> **The result.** A bitline pair has capacitance $C$ from each line to ground and $C_c$ between the lines. Its equalising and precharge switches are controlled without noise and released slowly after a long equalisation. The pair then keeps a differential voltage of variance
> $$\sigma_d^2=\frac{2kT}{C+2C_c},$$
> whatever the resistance of the switches.

The comments below are keyed to phrases of this statement. Numbers refer to a model of a trench embedded DRAM array with $C$ = 20 fF at 360 K and an assumed $C_c$ = 4 fF.

## Comments on the terms

**"differential voltage".** Let $v_1$ and $v_2$ be the line voltages measured from the precharge level $V_p$. Define

$$d=v_1-v_2,\qquad s=\tfrac12(v_1+v_2).$$

Let $q_1$ and $q_2$ be the line charges measured from their values at $v_1=v_2=0$. Then

$$q_1=Cv_1+C_c(v_1-v_2),\qquad q_2=Cv_2+C_c(v_2-v_1).$$

Subtraction and addition give

$$q_1-q_2=(C+2C_c)\,d,\qquad q_1+q_2=2Cs.$$

The coupling capacitor enters the difference twice, because a charge on one of its plates comes with the opposite charge on the other. The abbreviation $K=C+2C_c$ is used from here on. It links the charge difference to $d$. The capacitance seen between the two lines is half of it, $K/2=C/2+C_c$: two ground capacitors in series, with the coupling capacitor in parallel.

**"keeps".** Once all switches are open, no charge leaves or enters a line, so $d$ stays constant. The variance is therefore taken over many repetitions of the precharge cycle. Within one cycle the frozen value acts as an offset, and averaging $d$ over time after the release does not reduce it.

**"switches".** The equaliser joins line 1 to line 2. Each precharge switch joins one line to a node held at $V_p$. The capacitances stay constant during the release, the switches store no charge, and the control edges put no charge on the lines. A later comment lifts the last condition for linear switches.

## First derivation: Boltzmann weights and detailed balance

**Which energy belongs in the exponent?** While the precharge switches conduct, the lines exchange charge with a supply, so the stored energy alone is not enough. With $u_i=V_p+v_i$ for the voltages against ground, the capacitors store

$$\tfrac12C(u_1^2+u_2^2)+\tfrac12C_c(u_1-u_2)^2.$$

The supply has delivered the charge $C(u_1+u_2)$, counted from discharged lines, and its energy has changed by $-V_pC(u_1+u_2)$. The sum of the two, without the constant $-CV_p^2$, is

$$W=\tfrac12C(v_1^2+v_2^2)+\tfrac12C_c(v_1-v_2)^2.$$

This is the work function for lines connected to a source at fixed voltage. It has its minimum at $v_1=v_2=0$.

**Why do the two modes separate?** Insert $v_1=s+d/2$ and $v_2=s-d/2$. Since $v_1^2+v_2^2=2s^2+d^2/2$,

$$W=Cs^2+\tfrac14(C+2C_c)\,d^2=Cs^2+\tfrac14Kd^2.$$

There is no product $sd$. The distribution of $d$ is thus the same for every value of $s$, and so for every value of the total charge.

**From weight to variance.** In equilibrium at temperature $T$, a charge state $(q_1,q_2)$ has probability

$$P_{\rm eq}(q_1,q_2)\propto e^{-W/kT}.$$

The charges are linear in $s$ and $d$, so the change of variables brings in a constant factor, which normalisation removes. The $d$ part is

$$p(d)\propto\exp\!\left(-\frac{Kd^2}{4kT}\right).$$

Comparison with the Gaussian $\exp(-d^2/2\sigma_d^2)$ gives $2\sigma_d^2=4kT/K$, hence

$$\sigma_d^2=\frac{2kT}{K}=\frac{2kT}{C+2C_c}.$$

The mean energy of the differential mode is $\tfrac14K\sigma_d^2=\tfrac12kT$, the equipartition value for one quadratic term.

**May charge be treated as continuous?** Moving one elementary charge $e$ through the equaliser changes $q_1-q_2$ by $2e$. Let $n$ count such moves from the balanced state. Then $d=2ne/K$ and $W=n^2e^2/K$ at fixed $s$. The continuous formula gives

$$\sigma_n=\frac{K\sigma_d}{2e}=\sqrt{\frac{kTK}{2e^2}}.$$

For the model pair this is 52.1 charges. The direct sum over integer $n$ gives 52.1, and the sum over a grid displaced by half a step gives 52.1. The integral may therefore stand for the sum here.

**Why does the equilibrium distribution survive the release?** The Boltzmann weight describes conducting switches, while the result speaks of open ones. The gap is closed by the transfer rates. Let a switch carry the pair from charge state $a$ to charge state $b$ at rate $\Gamma_{ab}(t)$, and back at rate $\Gamma_{ba}(t)$. For a switch at temperature $T$, detailed balance requires

$$\frac{\Gamma_{ab}(t)}{\Gamma_{ba}(t)}=e^{-(W_b-W_a)/kT}.$$

For a charge $e$ moved from line 1 to line 2 through the equaliser, $d$ falls by $2e/K$, and the exponent contains

$$W_b-W_a=\tfrac14K\left[\left(d-\frac{2e}{K}\right)^2-d^2\right]=-ed+\frac{e^2}{K}.$$

The control voltage changes how often transfers happen, and so scales both rates. It does not enter $W$, and therefore leaves their ratio alone. The probabilities obey

$$\frac{dP_a}{dt}=\sum_b\left[P_b\Gamma_{ba}(t)-P_a\Gamma_{ab}(t)\right].$$

With $P=P_{\rm eq}$, each bracket vanishes at each instant. A distribution that has reached $P_{\rm eq}$ during equalisation thus remains there while the rates fall, and it is still $P_{\rm eq}$ when they have reached zero. What stops is the motion of each pair among its states; the distribution over repetitions does not change. This completes the first derivation.

## Second derivation: Nyquist currents through closing channels

This route starts from circuit equations and uses neither $W$ nor a Boltzmann weight.

**Which noise source belongs to a changing conductance?** Give the equaliser the conductance $g_e(t)$ and each precharge switch the conductance $g_p(t)$. In parallel with each conductance $g(t)$ stands a current source $i(t)$ of zero mean with

$$\langle i(t)\,i(t')\rangle=2kT\,g(t)\,\delta(t-t').$$

For constant $g$ this is Nyquist's law, with spectral density $4kTg$ when positive frequencies alone are counted. "Slow release" has its meaning here: at each instant the channel has the thermal noise of its momentary conductance. Sources of different switches are independent.

**The equation for the difference.** Let $i_1$ and $i_2$ flow into the lines from the precharge switches, and let $i_e$ flow from line 2 into line 1. Charge conservation reads

$$\dot q_1=-g_pv_1-g_e(v_1-v_2)+i_1+i_e,$$
$$\dot q_2=-g_pv_2+g_e(v_1-v_2)+i_2-i_e.$$

Subtract, and use $q_1-q_2=Kd$:

$$K\dot d=-G(t)\,d+\xi(t),\qquad G=g_p+2g_e,\qquad \xi=i_1-i_2+2i_e.$$

The equaliser current counts twice, since it leaves one line and enters the other. Its noise power therefore counts four times:

$$\langle\xi(t)\xi(t')\rangle=2kT(g_p+g_p+4g_e)\,\delta(t-t')=4kT\,G(t)\,\delta(t-t').$$

The same combination $G$ governs damping and noise.

**Solving with an arbitrary release.** Define the accumulated settling

$$\Theta(t)=\frac1K\int_0^tG(t')\,dt'.$$

The linear equation has the solution

$$d(t)=d(0)e^{-\Theta(t)}+\frac1K\int_0^t\xi(t')\,e^{-[\Theta(t)-\Theta(t')]}\,dt'.$$

The later noise is independent of $d(0)$, so the cross term vanishes on averaging the square:

$$\langle d^2(t)\rangle=\langle d^2(0)\rangle e^{-2\Theta(t)}+\frac{4kT}{K^2}\int_0^tG(t')\,e^{-2[\Theta(t)-\Theta(t')]}\,dt'.$$

Now take $\theta=\Theta(t')$ as the variable of integration, with $d\theta=G(t')\,dt'/K$. The conductance disappears from the integrand:

$$\frac{4kT}{K}\int_0^{\Theta}e^{-2(\Theta-\theta)}\,d\theta=\frac{2kT}{K}\left(1-e^{-2\Theta}\right).$$

Therefore

$$\langle d^2\rangle=\frac{2kT}{K}+\left[\langle d^2(0)\rangle-\frac{2kT}{K}\right]e^{-2\Theta}.$$

A long equalisation makes $\Theta$ large before the release begins. The bracket then drops out, and

$$\langle d^2\rangle\to\frac{2kT}{K}=\frac{2kT}{C+2C_c}.$$

The mean $\langle d(0)\rangle e^{-\Theta}$ vanishes in the same limit, so this mean square is the variance. During the release $G$ falls to zero, $\Theta$ stops growing, and the value stays. This completes the second derivation.

## Comments on the remaining gaps

**"whatever the resistance": where has it gone?** Hold the conductances fixed for a moment. Between the lines lie a resistance $2/G$ and a capacitance $K/2$, so the noise spectrum of $d$ at positive frequency $f$ is

$$S_d(f)=\frac{8kT/G}{1+(2\pi fK/G)^2}.$$

Its low-frequency level is $8kT/G$, and its equivalent noise bandwidth is one quarter of $G/K$. The product is $2kT/K$. A weaker switch raises the level and narrows the band by the same factor. This picture accounts for a fixed resistance; the integral over $\theta$ extends it to a resistance that grows during the release.

**"slowly": does a slower ramp give less noise?** No. The shape of $G(t)$ enters the second derivation through $\Theta$ alone. Once $\Theta$ is large, a longer ramp changes nothing. Slowness secures the premise about channel noise; it does not filter the result.

**"after a long equalisation": how long?** Suppose the previous read left a known difference $d_0$. Its mean remainder is $d_0e^{-\Theta}$. It equals the thermal standard deviation when

$$\Theta=\ln\frac{d_0}{\sigma_d}.$$

Take an assumed $d_0$ = 1 V, an assumed equaliser resistance of 5000 Ω and an assumed resistance of 10000 Ω for each precharge switch. The time constant $K/G$ is then 56 ps, the required $\Theta$ is 7.43, and the time needed with fully conducting switches is 416 ps. Resistance thus sets how soon the thermal value is reached, though not the value itself. For a known $d_0$ the variance about the mean is $(2kT/K)(1-e^{-2\Theta})$, which lies below the final value. A short equalisation leaves less thermal scatter and more memory of the old data.

All three curves level off at the same thermal value, 0.596 mV, and a higher equaliser resistance only delays their arrival there. They show the root mean square $\sqrt{\langle d^2\rangle}$ of the model pair against the equalisation time with fully conducting switches, for three equaliser resistances. The starting difference $d_0$ = 1 V and the resistance of 10000 Ω for each precharge switch are held fixed.

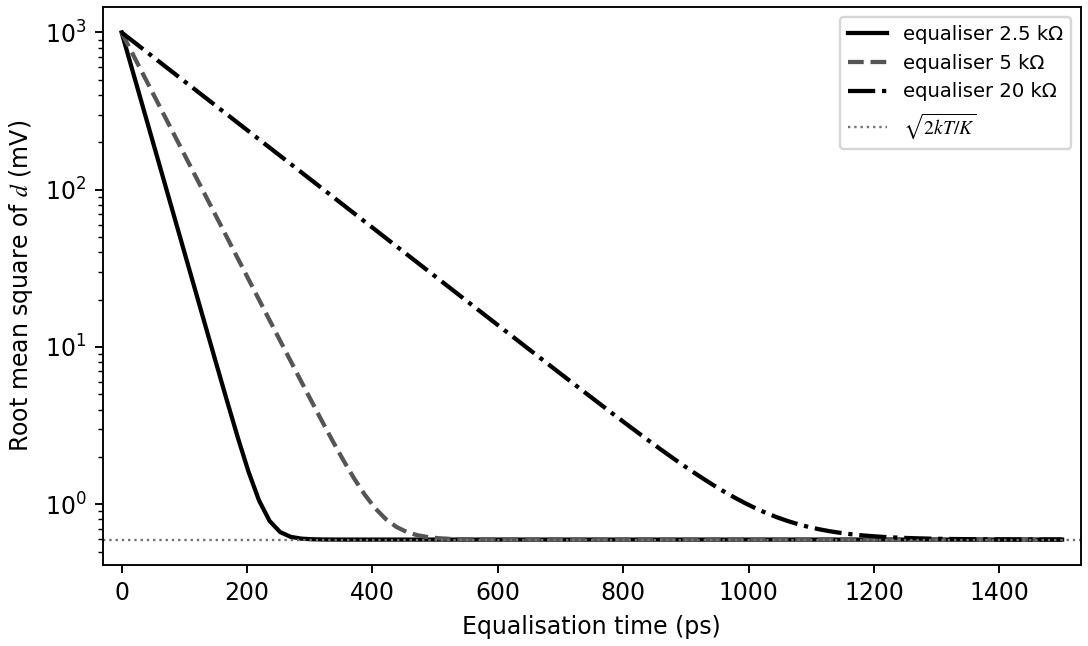

**Why not add the variances of the two lines?** They are correlated. Both derivations give the covariance matrix $kT\,\mathbf C^{-1}$, as the Gaussian weight shows when $W$ is written as $\tfrac12\mathbf v^{\mathsf T}\mathbf C\,\mathbf v$ with

$$\mathbf C=\begin{pmatrix}C+C_c&-C_c\\-C_c&C+C_c\end{pmatrix}.$$

Inversion yields

$$\langle v_1^2\rangle=\langle v_2^2\rangle=\frac{kT(C+C_c)}{C(C+2C_c)},\qquad\langle v_1v_2\rangle=\frac{kT\,C_c}{C(C+2C_c)}.$$

The coupling makes the lines move together, and this common part cancels in the difference:

$$\langle v_1^2\rangle+\langle v_2^2\rangle-2\langle v_1v_2\rangle=\frac{2kT}{C+2C_c}.$$

Three estimates for the model pair show what is at stake:

| Treatment | Variance of $d$ | Standard deviation (mV) |
|---|---|---|
| Full result | $2kT/(C+2C_c)$ | 0.596 |
| Correlation dropped | $2kT(C+C_c)/[C(C+2C_c)]$ | 0.653 |
| Each line treated as if its neighbour were grounded | $2kT/(C+C_c)$ | 0.644 |

**Which capacitance is "the bitline capacitance"?** In the result, $C$ excludes the coupling to the partner line. If a stated value $C_t$ was instead obtained with the partner grounded, then $C_t=C+C_c$ and the denominator is $C_t+C_c$. Reading the same 20 fF in this second way changes the standard deviation from 0.596 mV to 0.644 mV.

**Must the precharge switches match?** Let their conductances be $g_1(t)$ and $g_2(t)$. The modes $s$ and $d$ are then coupled, and the scalar equation for $d$ no longer closes. In matrix form,

$$\mathbf C\dot{\mathbf v}=-\mathbf G\mathbf v+\mathbf i,\qquad\mathbf G=\begin{pmatrix}g_1+g_e&-g_e\\-g_e&g_2+g_e\end{pmatrix}.$$

The summed noise currents have the correlation $2kT\,\mathbf G\,\delta(t-t')$: the equaliser source appears in both lines with opposite signs, which produces the off-diagonal elements. Over a short step, the damping and the fresh noise change the covariance $\boldsymbol\Sigma$ of the voltages at the rate

$$\dot{\boldsymbol\Sigma}=-\mathbf C^{-1}\mathbf G\boldsymbol\Sigma-\boldsymbol\Sigma\mathbf G\mathbf C^{-1}+2kT\,\mathbf C^{-1}\mathbf G\mathbf C^{-1}.$$

Insert $\boldsymbol\Sigma=kT\,\mathbf C^{-1}$. The first two terms cancel the third for every $\mathbf G(t)$. Unequal switches and any order of opening therefore leave the equilibrium covariance, and with it $\sigma_d^2$, unchanged.

**Must the lines match?** The matrix argument also holds for ground capacitances $C_1$ and $C_2$. With these in $\mathbf C$,

$$\sigma_d^2=\frac{kT}{C_c+\dfrac{C_1C_2}{C_1+C_2}}.$$

For $C_1=C_2=C$ this returns the result. At a fixed sum $C_1+C_2$, the product $C_1C_2$ is largest for equal lines, so a mismatch raises the variance.

**"controlled without noise": what would control noise do?** Let the control edges inject a differential current $j(t)$, so that $K\dot d=-Gd+\xi+j$. If $j(t)$ repeats identically in each cycle, it shifts the mean of $d$. Subtracting the equation for the mean removes $j$, and the variance is as before. If instead a random charge difference $Q$ of zero mean, independent of the thermal noise, arrives after the switches have opened, it adds $\langle Q^2\rangle/K^2$ to the variance. This addition equals the thermal part when the root mean square of $Q$ is $\sqrt{2kTK}$, or 104 elementary charges for the model pair.

## What each route assumes

**Both routes** take constant linear capacitances, one temperature $T$ for all switches, a noiseless precharge node, no charge stored in the channels, no noise from the controls, and an equalisation long enough to erase the starting state.

**The Boltzmann route** assumes that charge states carry the weight $e^{-W/kT}$, and that transfers depend on the present state and obey detailed balance at each instant of the release. It needs no linear relation between switch current and voltage. It yields the whole distribution of $d$, which is Gaussian because $W$ is quadratic. It gives no settling time, since the rates themselves are left unspecified.

**The Nyquist route** assumes switches whose current is proportional to voltage at each instant, with white thermal noise set by the momentary conductance. The scalar form also assumes equal precharge conductances, a condition which the matrix form removes. It needs first and second moments of the noise and no Gaussian distribution. In return it covers an arbitrary starting difference and gives the approach to the final value through $e^{-2\Theta}$.